\section{Fast follow-up reaction in linear sweep voltammetry: the pure kinetic zone}

\subsection{Model and conventions}

A plating bath for metal lines is represented by a model solution. A dissolved additive A loses one electron at an inert planar electrode of area $S$, and its product B is converted irreversibly into a species P that exchanges no electrons in the potential range considered:
\begin{equation}
\mathrm{A} \rightleftharpoons \mathrm{B} + \mathrm{e}^-, \qquad
\mathrm{B} \xrightarrow{\;k\;} \mathrm{P}.
\label{eq:scheme}
\end{equation}
The second step is first order in B with rate constant $k$. The solution is unstirred, migration is suppressed, ohmic drop and charging current are absent, and A and B have the same diffusion coefficient $D$. Far from the electrode the concentration of A is $C$ and that of B is zero.

Oxidation current is counted positive. The potential rises at the rate $v>0$ from a value far negative of the standard potential $E^0$, and the time $t=0$ is placed where $E=E^0$, so that $E=E^0+vt$. Electron transfer is fast enough for the Nernst equation to hold at the surface, with activity coefficients set to one:
\begin{equation}
C_{\mathrm B}(0,t)=C_{\mathrm A}(0,t)\,
\exp\!\left[\frac{F(E-E^0)}{RT}\right].
\label{eq:nernst}
\end{equation}

Dimensionless variables are
\begin{equation}
\tau=\frac{Fvt}{RT}=\frac{F(E-E^0)}{RT},\qquad
X=x\sqrt{\frac{Fv}{RTD}},\qquad
\lambda=\frac{RTk}{Fv},
\label{eq:scaled}
\end{equation}
together with $a=C_{\mathrm A}/C$ and $b=C_{\mathrm B}/C$. The transport equations become
\begin{equation}
\frac{\partial a}{\partial\tau}=\frac{\partial^2 a}{\partial X^2},\qquad
\frac{\partial b}{\partial\tau}=\frac{\partial^2 b}{\partial X^2}-\lambda b .
\label{eq:pde}
\end{equation}
Each A that reaches the electrode leaves it as B. The dimensionless current $\psi$ is therefore defined by
\begin{equation}
\psi=\left.\frac{\partial a}{\partial X}\right|_{0}
=-\left.\frac{\partial b}{\partial X}\right|_{0},\qquad
i=FSC\sqrt{\frac{FvD}{RT}}\;\psi .
\label{eq:current}
\end{equation}
The pure kinetic zone is the limit $\lambda\to\infty$, taken at a fixed value of the shifted potential
\begin{equation}
y=\tau+\tfrac12\ln\lambda .
\label{eq:y}
\end{equation}
Both derivations below lead to the following result, in which $E_{p/2}$ is the potential on the rising side where the current is half the peak current:
\begin{align}
i_p&=0.496\,FSC\sqrt{\frac{FvD}{RT}},
\label{eq:ip}\\
E_p&=E^0+0.780\,\frac{RT}{F}-\frac{RT}{2F}\ln\frac{RTk}{Fv},
\label{eq:ep}\\
E_p-E_{p/2}&=1.857\,\frac{RT}{F}.
\label{eq:width}
\end{align}

\subsection{First derivation: reaction layer and integral equation}

\paragraph{The layer of B.}
The distance is measured in units of $\mu=\sqrt{D/k}$ by setting $z=x/\mu=\sqrt{\lambda}\,X$. The equation for B then reads
\begin{equation}
\frac1\lambda\frac{\partial b}{\partial\tau}
=\frac{\partial^2 b}{\partial z^2}-b .
\label{eq:layer}
\end{equation}
For $\lambda\gg1$, and with $\partial b/\partial\tau$ of the same order as $b$, the left side is dropped. The solution that vanishes far from the electrode is
\begin{equation}
C_{\mathrm B}(x,t)=C_{\mathrm B}(0,t)\,e^{-x/\mu},\qquad
\mu=\sqrt{\frac Dk}.
\label{eq:mu}
\end{equation}
B is thus confined to a reaction layer of thickness $\mu$, within which production at the electrode is balanced by the homogeneous reaction. Its flux at the surface is $DC_{\mathrm B}(0,t)/\mu=\sqrt{kD}\,C_{\mathrm B}(0,t)$. With the Nernst equation,
\begin{equation}
\frac{i}{FS}=\sqrt{kD}\;C_{\mathrm A}(0,t)\,
\exp\!\left[\frac{F(E-E^0)}{RT}\right].
\label{eq:irrev}
\end{equation}

This has the form of the rate law of an irreversible one-electron oxidation,
\begin{equation}
\frac{i}{FS}=k_s\,C_{\mathrm A}(0,t)
\exp\!\left[\frac{\alpha F(E-E^0)}{RT}\right],
\label{eq:bv}
\end{equation}
where $\alpha$ is the transfer coefficient of the oxidation. Comparison gives $\alpha=1$ and $k_s=\sqrt{kD}$. The electron transfer itself remains at equilibrium; the irreversibility comes from the removal of B. In dimensionless form equation~\eqref{eq:irrev} is
\begin{equation}
\psi=\sqrt\lambda\,e^{\tau}a(0)=e^{y}a(0).
\label{eq:bc}
\end{equation}

\paragraph{Diffusion of A.}
Let the sweep begin at $y=y_s$ with $a=1$ everywhere, and let $w=1-a$. A Laplace transform with respect to $y-y_s$, with variable $s$, turns the diffusion equation into $s\bar w=\partial^2\bar w/\partial X^2$, whose bounded solution is $\bar w=\bar w(0)\,e^{-\sqrt s\,X}$. The flux condition $\partial w/\partial X=-\psi$ at $X=0$ gives $\bar w(0)=\bar\psi/\sqrt s$. Since $1/\sqrt s$ is the transform of $1/\sqrt{\pi y}$, the convolution theorem yields
\begin{equation}
a(0)=1-\frac1{\sqrt\pi}\int_{y_s}^{y}
\frac{\psi(\eta)}{\sqrt{y-\eta}}\,d\eta .
\label{eq:abel}
\end{equation}
Insertion into equation~\eqref{eq:bc} and the limit $y_s\to-\infty$ give
\begin{equation}
e^{-y}\psi(y)+\frac1{\sqrt\pi}\int_{-\infty}^{y}
\frac{\psi(\eta)}{\sqrt{y-\eta}}\,d\eta=1 .
\label{eq:volterra}
\end{equation}
This equation contains neither $k$ nor $v$. The wave therefore has a fixed shape on the $y$ scale, and $\lambda$ enters the potential through the shift in equation~\eqref{eq:y} alone.

\paragraph{Numerical solution.}
The current is set to zero at $y=-8$ and represented by straight segments between nodes $y_m=-8+m\delta$, with the chosen step $\delta=0.05$. A triangular basis function of unit height centred at node $j$ is a second difference of ramps:
\begin{equation}
\Lambda_j(y)=\frac{(y-y_{j-1})_+-2(y-y_j)_++(y-y_{j+1})_+}{\delta},
\label{eq:hat}
\end{equation}
where $(q)_+$ equals $q$ for $q>0$ and zero otherwise. The integral operator in equation~\eqref{eq:volterra}, including its factor $1/\sqrt\pi$, takes the ramp $(y)_+$ into
\begin{equation}
\frac1{\sqrt\pi}\int_0^y\frac{\eta\,d\eta}{\sqrt{y-\eta}}
=\frac{4}{3\sqrt\pi}\,y^{3/2},\qquad y>0 .
\label{eq:ramp}
\end{equation}
The discrete form of the integral equation is consequently
\begin{equation}
e^{-y_m}\psi_m+\frac43\sqrt{\frac{\delta}{\pi}}
\sum_{j=1}^{m}w_{m-j}\psi_j=1,
\label{eq:discrete}
\end{equation}
with the weights
\begin{equation}
w_p=(p+1)_+^{3/2}-2(p)_+^{3/2}+(p-1)_+^{3/2}.
\label{eq:weights}
\end{equation}
The system is lower triangular with positive diagonal elements, so the values $\psi_1,\psi_2,\dots$ follow one after another.

The node at $y=0.80$ carries a larger current than its two neighbours. A parabola through these three points has its maximum at $y_p=0.78$ with $\psi_p=0.496$. Linear interpolation between the two nodes that enclose $\psi_p/2$ on the rising side gives $y_{p/2}=-1.08$, hence $y_p-y_{p/2}=1.86$.

The definition of $\psi$ converts $\psi_p$ into the peak current. The relation $E=E^0+(RT/F)(y-\tfrac12\ln\lambda)$ converts $y_p$ into the peak potential, and the difference between two values of $y$ into the width. These are equations~\eqref{eq:ip}--\eqref{eq:width} at the precision of this calculation.

\subsection{Second derivation: exponential modes of the full problem}

\paragraph{Solution at finite $\lambda$.}
This route keeps the time derivative of B and uses neither a reaction layer nor an integral equation. Because the sweep starts far negative of $E^0$, the concentrations are sought as series in powers of $e^\tau$:
\begin{align}
a(X,\tau)&=1-\sum_{n=1}^{\infty}\frac{c_n}{\sqrt n}\,
e^{n\tau-\sqrt n\,X},
\label{eq:amode}\\
b(X,\tau)&=\sum_{n=1}^{\infty}\frac{c_n}{\sqrt{n+\lambda}}\,
e^{n\tau-\sqrt{n+\lambda}\,X}.
\label{eq:bmode}
\end{align}
Each term of the first series satisfies the diffusion equation, since both sides produce the factor $n$. Each term of the second satisfies the equation for B, since $n=(n+\lambda)-\lambda$. All terms vanish far from the electrode and at early times. Differentiation at $X=0$ gives the same flux for both species with opposite signs, so that
\begin{equation}
\psi=\sum_{n=1}^{\infty}c_n e^{n\tau}.
\label{eq:psimode}
\end{equation}

The coefficients follow from the Nernst condition $b(0)=e^{\tau}a(0)$:
\begin{equation}
\sum_{n=1}^{\infty}\frac{c_n e^{n\tau}}{\sqrt{n+\lambda}}
=e^\tau-\sum_{n=1}^{\infty}\frac{c_n e^{(n+1)\tau}}{\sqrt n}.
\label{eq:match}
\end{equation}
Equal powers of $e^\tau$ give
\begin{equation}
c_1=\sqrt{1+\lambda},\qquad
c_{n+1}=-\sqrt{\frac{n+1+\lambda}{n}}\;c_n ,
\label{eq:recursion}
\end{equation}
and repeated use of the recursion gives
\begin{equation}
c_n=\frac{(-1)^{n-1}}{\sqrt{(n-1)!}}
\prod_{j=1}^{n}\sqrt{j+\lambda}.
\label{eq:coeff}
\end{equation}

\paragraph{The limit of large $\lambda$.}
Let $u=\sqrt\lambda\,e^\tau=e^y$. A factor $\sqrt\lambda$ taken from each member of the product leaves
\begin{equation}
\psi=\sum_{n=1}^{\infty}\frac{(-1)^{n-1}u^n}{\sqrt{(n-1)!}}
\prod_{j=1}^{n}\sqrt{1+\frac j\lambda}.
\label{eq:finite}
\end{equation}
The magnitude of the ratio of successive terms tends to $u/\sqrt\lambda$, so the series converges for $u<\sqrt\lambda$, that is, for $E<E^0$.

For a fixed bound $U$ on $|u|$, choose a number $\Lambda>U^2$. For every $\lambda\ge\Lambda$ the terms are bounded in magnitude by those with $|u|=U$ and $\lambda=\Lambda$, and the bounding series converges. The limit may therefore be taken term by term:
\begin{equation}
\psi(y)=\sum_{n=1}^{\infty}
\frac{(-1)^{n-1}e^{ny}}{\sqrt{(n-1)!}} .
\label{eq:series}
\end{equation}
The bound also holds for complex $u$ in the disc $|u|\le U$. Convergence is thus uniform there, and the derivatives converge inside the disc as well. A maximum with nonzero curvature in the limiting curve is then approached by a maximum of the curve at finite $\lambda$.

\paragraph{Peak and half-peak.}
The condition $d\psi/dy=0$ becomes
\begin{equation}
\sum_{n=1}^{\infty}\frac{(-1)^{n-1}n\,e^{ny_p}}{\sqrt{(n-1)!}}=0 .
\label{eq:peakcond}
\end{equation}
Its root is $y_p=0.7804$, where the second derivative is negative and the series sums to $\psi_p=0.4958$. The equation $\psi(y_{p/2})=\psi_p/2$ has the root $y_{p/2}=-1.077$ on the rising side, and the difference is $y_p-y_{p/2}=1.857$. Conversion to current and potential gives equations~\eqref{eq:ip}--\eqref{eq:width}. The peak current factor, the peak position and the width from the two routes agree to within three parts in a thousand.

The series~\eqref{eq:series} is compared with the numerical solution of the integral equation in a plot of $\psi$ against $y$ for the limit $\lambda\to\infty$; the points are selected nodes of equation~\eqref{eq:discrete}, calculated with $\delta=0.05$. The points follow the curve up the rising side and past the maximum, and the vertical lines mark the half-peak and peak positions obtained from the series.

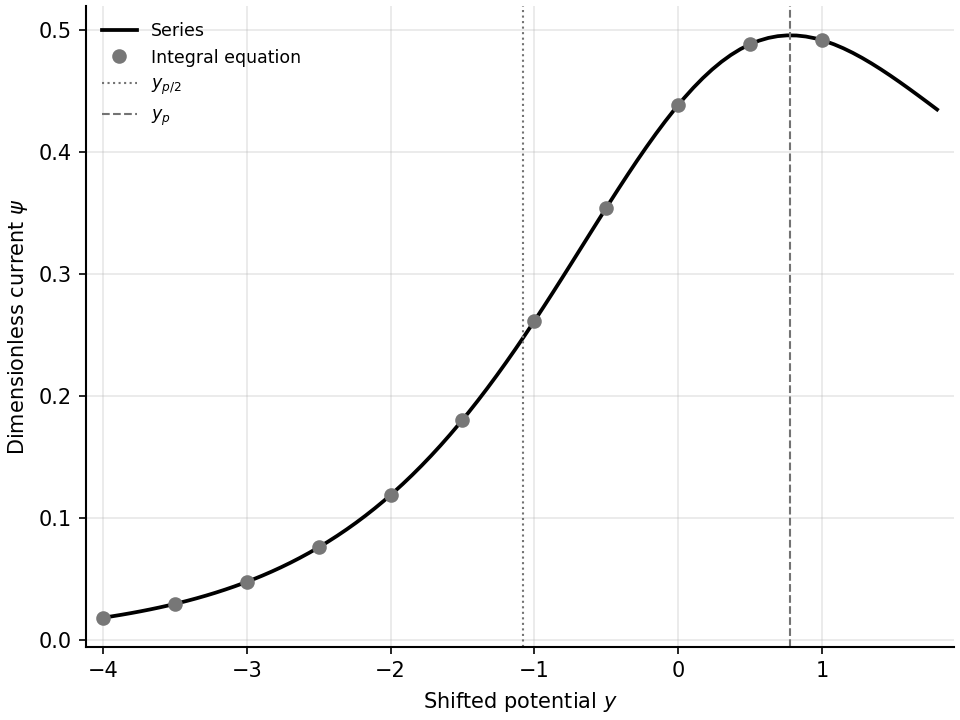

The reaction layer now appears as a consequence. For fixed $n$ the decay constant $\sqrt{n+\lambda}$ of B approaches $\sqrt\lambda$ as $\lambda\to\infty$. The corresponding factor $e^{-\sqrt\lambda X}$ equals $e^{-x/\mu}$, with the thickness $\mu=\sqrt{D/k}$ of the first derivation.

\subsection{Consequences for a model bath}

Equation~\eqref{eq:ep} gives the dependence on scan rate and rate constant:
\begin{equation}
\frac{\partial E_p}{\partial\log_{10}v}
=-\frac{\partial E_p}{\partial\log_{10}k}
=\frac{RT\ln 10}{2F}.
\label{eq:slope}
\end{equation}
At $T=298$ K this slope is 29.6 mV per decade, and the width $E_p-E_{p/2}$ is 47.7 mV. A faster follow-up reaction moves the oxidation peak to more negative potentials, while a faster sweep moves it to more positive ones. The peak current is independent of $k$ and proportional to $\sqrt v$.

For a reduction followed by the same type of reaction, with $v$ the magnitude of a negative-going sweep, $E-E^0$ is replaced by $E^0-E$. The peak potential becomes
\begin{equation}
E_p=E^0-0.780\,\frac{RT}{F}+\frac{RT}{2F}\ln\frac{RTk}{Fv}.
\label{eq:red}
\end{equation}

For the model bath, let $v=0.1$ V s$^{-1}$ and $C=1$ mol m$^{-3}$. The diffusion coefficient is assumed to be 6 × 10⁻⁶ cm$^2$ s$^{-1}$ and the rate constant is assumed to be 2000 s$^{-1}$. Then $\lambda=514$ and the reaction layer is 548 nm thick. The peak current density $i_p/S$ is 0.231 mA cm$^{-2}$, and the peak lies at $E_p-E^0=-60.1$ mV. From equation~\eqref{eq:mu}, the surface concentration of B at the peak is $C\psi_p/\sqrt\lambda$, or 2.2 percent of $C$.

The series at finite $\lambda$ measures the distance from the limit in this example. Equation~\eqref{eq:finite} places the peak at $y=0.7803$ with $\psi=0.4957$; the limiting values are 0.7804 and 0.4958.

\subsection{What each route assumes}

Both routes assume semi-infinite planar diffusion with equal diffusion coefficients, surface equilibrium according to the Nernst equation, a one-electron transfer, an irreversible first-order reaction of B, and a linear sweep that starts far negative of the wave.

The first route also assumes from the outset that the time derivative in equation~\eqref{eq:layer} can be dropped. This makes the profile of B stationary at each instant and replaces its transport equation by a surface rate law. The constants then rest on a finite starting potential and on linear interpolation of the current between nodes.

The second route makes no stationary assumption about B. It assumes that the solution can be expanded in powers of $e^\tau$, and it uses the expansion where $u<\sqrt\lambda$. The large-$\lambda$ limit enters after the coupled problem has been solved, and its constants rest on summing a convergent series and finding its roots.